Minimum pH for metal deposition without thermodynamic hydrogen evolution

Result

Deposition of a metal M from its ion Mⁿ⁺ is thermodynamically allowed at potentials where hydrogen of pressure p_H2 cannot form if and only if

pH > pH_min = −[F E°/(RT) + (1/n) ln a_M + (1/2) ln p_H2] / ln 10,

with p_H2 in bar. Here a_M is the activity of the free ion Mⁿ⁺ at the pH in question. The derivation compares two equilibrium potentials. A further step shows when the solution becomes saturated with hydroxide before pH_min is reached.

1. Premises and conventions

(a) Temperature T is uniform. R is the gas constant and F the Faraday constant, taken positive.

(b) Potentials are reduction potentials against the standard hydrogen electrode (SHE) at the same T. They are measured between terminals of the same metal and contain no liquid-junction potential. In the SHE, H⁺ has activity 1 and hydrogen has a pressure of 1 bar.

(c) Activities of dissolved species are dimensionless and refer to a standard concentration of 1 mol/L. The deposit is the pure metal, with activity 1. The activity of water is set to 1.

(d) pH = −log₁₀ a_H, where a_H is the activity of H⁺. Hence ln a_H = −ln 10 · pH.

(e) Hydrogen is an ideal gas. The symbol p stands for p_H2 divided by 1 bar, so it is a pure number.

(f) Both electrode reactions see the same solution composition, namely that at the cathode surface. If the surface pH differs from the bulk pH, the surface value enters the formulas.

2. Direction of a reduction at a given potential

Take a reduction that consumes n electrons at the working electrode, and let the SHE supply them. Let ΔG be the Gibbs energy change of the complete chemical reaction, SHE included, without the electrical energy of the electrons in the terminals.

For one mole of reaction, the charge −nF disappears from the working terminal, which is at potential E, and appears at the reference terminal, which is at potential 0. Removing the charge −nF from potential E changes the energy by +nFE. The total change is therefore

ΔG(E) = ΔG + nFE.

At equilibrium the total is zero, which defines the equilibrium potential:

E_eq = −ΔG/(nF).

Putting this back gives

ΔG(E) = nF (E − E_eq).

A process at constant temperature and pressure can run spontaneously if its total Gibbs energy change is negative. The reduction is thus allowed for E < E_eq and forbidden for E > E_eq.

3. Equilibrium potential of the metal

The deposition reaction is

Mⁿ⁺ + n e⁻ → M.

With the SHE as the other half, the complete reaction is

Mⁿ⁺ + (n/2) H₂(SHE) → M + n H⁺(SHE).

The metal and both species of the SHE have activity 1, so a_M alone remains in the reaction quotient:

ΔG = ΔG° + RT ln(1/a_M) = ΔG° − RT ln a_M.

Divide by −nF and write E° = −ΔG°/(nF):

E_M = E° + (RT/(nF)) ln a_M.   (1)

4. Equilibrium potential of hydrogen

Per electron, the competing reaction is

H⁺ + e⁻ → ½ H₂.

The SHE carries the same reaction in reverse, under standard conditions. The standard terms cancel, and what remains is the cost of changing the H⁺ activity and the hydrogen pressure.

For an ideal gas the chemical potential obeys dμ = RT dp/p at constant T. Integration from 1 to p gives

μ(p) − μ(1) = RT ln p.

Half a mole of H₂ is formed at pressure p, and one mole of H⁺ is taken from activity a_H. Therefore

ΔG = ½ RT ln p − RT ln a_H.

With E_H = −ΔG/F and ln a_H = −ln 10 · pH,

E_H = −(RT/F) [ln 10 · pH + ½ ln p].   (2)

This is the hydrogen line. It falls by RT ln 10/F for each unit of pH.

5. When a hydrogen-free window exists

By section 2, deposition needs E < E_M. Formation of hydrogen at pressure p is forbidden for E > E_H. Both requirements hold together in the interval

E_H < E < E_M.

If E_M > E_H, this interval is not empty. It reaches up to E_M, so it contains the reversible limit of deposition, in which E approaches E_M from below.

If E_M ≤ E_H, every potential with E < E_M also satisfies E < E_H. Hydrogen formation is then allowed at every potential that deposits the metal.

The condition sought is therefore E_M > E_H, and it is both necessary and sufficient.

6. Solving for the pH

Insert (1) and (2) into E_M > E_H:

E° + (RT/(nF)) ln a_M > −(RT/F) [ln 10 · pH + ½ ln p].

Multiply by F/(RT), which is positive and leaves the direction of the inequality unchanged:

F E°/(RT) + (1/n) ln a_M > −ln 10 · pH − ½ ln p.

Add ln 10 · pH to both sides and subtract the two terms on the left:

ln 10 · pH > −[F E°/(RT) + (1/n) ln a_M + ½ ln p].

Since ln 10 is positive, division by it gives

pH > pH_min = −[F E°/(RT) + (1/n) ln a_M + ½ ln p] / ln 10.   (3)

Subtracting (2) from (1) and using (3) gives the width of the window:

E_M − E_H = (RT ln 10/F) (pH − pH_min).   (4)

A negative value means that the metal potential lies below the hydrogen line by that amount.

7. Reading the terms

Each statement here follows from (3) with the other quantities held fixed.

• Raising E° by RT ln 10/F lowers pH_min by 1.
• Raising a_M tenfold lowers pH_min by 1/n.
• Raising p tenfold lowers pH_min by 1/2.

The pressure has to be named. As p goes to 0, −½ ln p grows without bound, and so does pH_min. No finite pH forbids the formation of hydrogen at vanishing pressure.

The meaning of the chosen p becomes clear from the pressure p_eq at which hydrogen is in equilibrium with an electrode at E_M. Set E_H(p_eq) = E_M. By (2), replacing p by p_eq raises E_H by (RT/(2F)) ln(p/p_eq), and this rise must equal the width in (4). Hence

p_eq = p · 10^(−2(pH − pH_min)).   (5)

Above pH_min, p_eq is smaller than p, so hydrogen at pressure p cannot form at E_M. Below pH_min, p_eq is larger than p, and it can.

The same condition decides whether the deposit can dissolve at open circuit with formation of hydrogen at pressure p. Consider

M + n H⁺ → Mⁿ⁺ + (n/2) H₂(p).

This is n times the hydrogen reaction minus the deposition reaction, so its Gibbs energy change is

−nF E_H + nF E_M = nF (E_M − E_H).

It is positive for pH > pH_min. The metal then cannot dissolve with formation of hydrogen at pressure p.

None of these formulas contains a rate constant. They state whether hydrogen formation is allowed and leave its rate open.

8. The limit set by the hydroxide

In (3), a_M belongs to the free ion. Complexing and hydrolysis can make it depend on pH, and then (3) must be tested at each pH with the a_M found there. A bound that covers all these cases follows from the solubility of the hydroxide.

Let the solid hydroxide dissolve according to

M(OH)ₙ(s) + n H⁺ ⇌ Mⁿ⁺ + n H₂O,   K = a_M/a_Hⁿ at equilibrium.

The pure solid and water have activity 1. A solution that is not supersaturated with the hydroxide satisfies a_M ≤ K a_Hⁿ, or

ln a_M ≤ ln K − n ln 10 · pH.   (6)

For a fixed a_M, this allows a pH up to

pH_s = (log₁₀ K − log₁₀ a_M)/n.   (7)

Now write the difference of (1) and (2) in full:

E_M − E_H = (RT/F) [F E°/(RT) + (1/n) ln a_M + ln 10 · pH + ½ ln p].

Replace (1/n) ln a_M by its upper bound from (6). The pH terms cancel, which leaves

E_M − E_H ≤ ΔE_s = E° + (RT/F) [(1/n) ln K + ½ ln p].   (8)

Equality holds at saturation. The bound contains neither pH nor a_M. There are two cases.

• If ΔE_s > 0, then (4) evaluated at pH_s gives pH_min < pH_s. A hydrogen-free window exists for pH_min < pH ≤ pH_s.
• If ΔE_s ≤ 0, no solution free of supersaturation has E_M > E_H at this T and p. Changing the pH, the metal concentration or a dissolved complexing agent does not open the window.

The value of pH_min must therefore be compared with pH_s before it is used as a setting for a bath.

9. Numerical illustration: a model indium sulfamate bath for bumps

The model bath contains 0.2 M In(III), added as sulfamate, at 298.15 K. The ion has n = 3, and the hydrogen pressure is 1 bar. The bath is set to pH 2.

Three parameters are assumed:

• standard potential E° = −0.34 V against the SHE
• activity coefficient of the free ion γ = 0.1
• hydroxide constant log₁₀ K = 5

The model also takes all dissolved In(III) to be the free ion In³⁺. The results are those of this model and are not measured properties of indium.

Activity of the ion. The concentration divided by 1 mol/L, times γ, gives

a_M = 0.1 × 0.2 = 0.0200.

Minimum pH. The terms of (3) are

F E°/(RT) = −13.2
(1/3) ln a_M = −1.30
½ ln p = 0

The negative of their sum, divided by ln 10, is

pH_min = 6.31.

Hydroxide limit. From (7),

pH_s = (5 − log₁₀ a_M)/3 = 2.23.

At pH 2 the solution is below this limit, so it is not supersaturated with hydroxide. But pH_s is smaller than pH_min: at this ion activity, the solution becomes saturated with hydroxide before the required pH is reached.

Potentials at the bath pH. From (1) and (2),

E_M = −0.374 V
E_H = −0.118 V
E_M − E_H = −0.255 V

The metal potential lies below the hydrogen line. Hydrogen formation at 1 bar is thus thermodynamically allowed at every potential that deposits the metal.

Best case over all compositions. From (8),

ΔE_s = −0.241 V.

This is negative. In the model, no choice of pH, metal concentration or dissolved complexing agent opens a hydrogen-free window at this temperature and hydrogen pressure without supersaturating the solution with hydroxide. The value pH_min = 6.31 is the pH that the fixed ion activity would require, and the hydroxide equilibrium makes it unattainable in a solution that is not supersaturated.

The equilibrium potentials of hydrogen and of the metal are plotted against pH at 298.15 K and a hydrogen pressure of 1 bar, with E_M shown both for the fixed activity a_M = 0.0200 and for a solution saturated with hydroxide. The fixed-activity line crosses the saturation line at pH_s = 2.23 and meets the hydrogen line only at pH_min = 6.31, where the solution would be supersaturated. The saturation line runs parallel to the hydrogen line and stays 0.241 V below it at every pH.

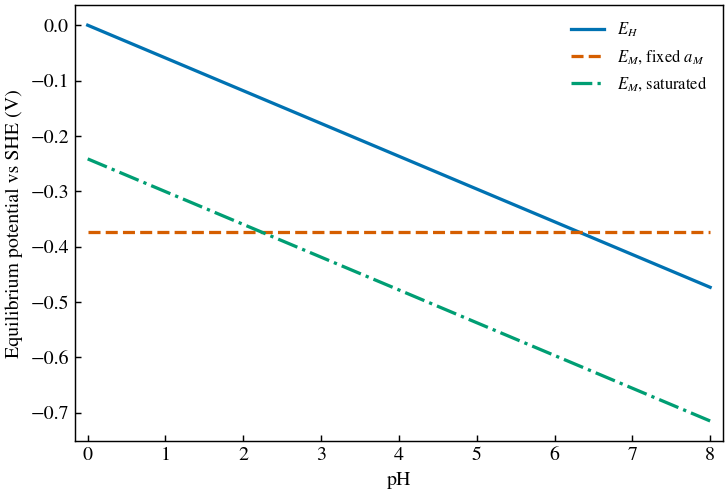

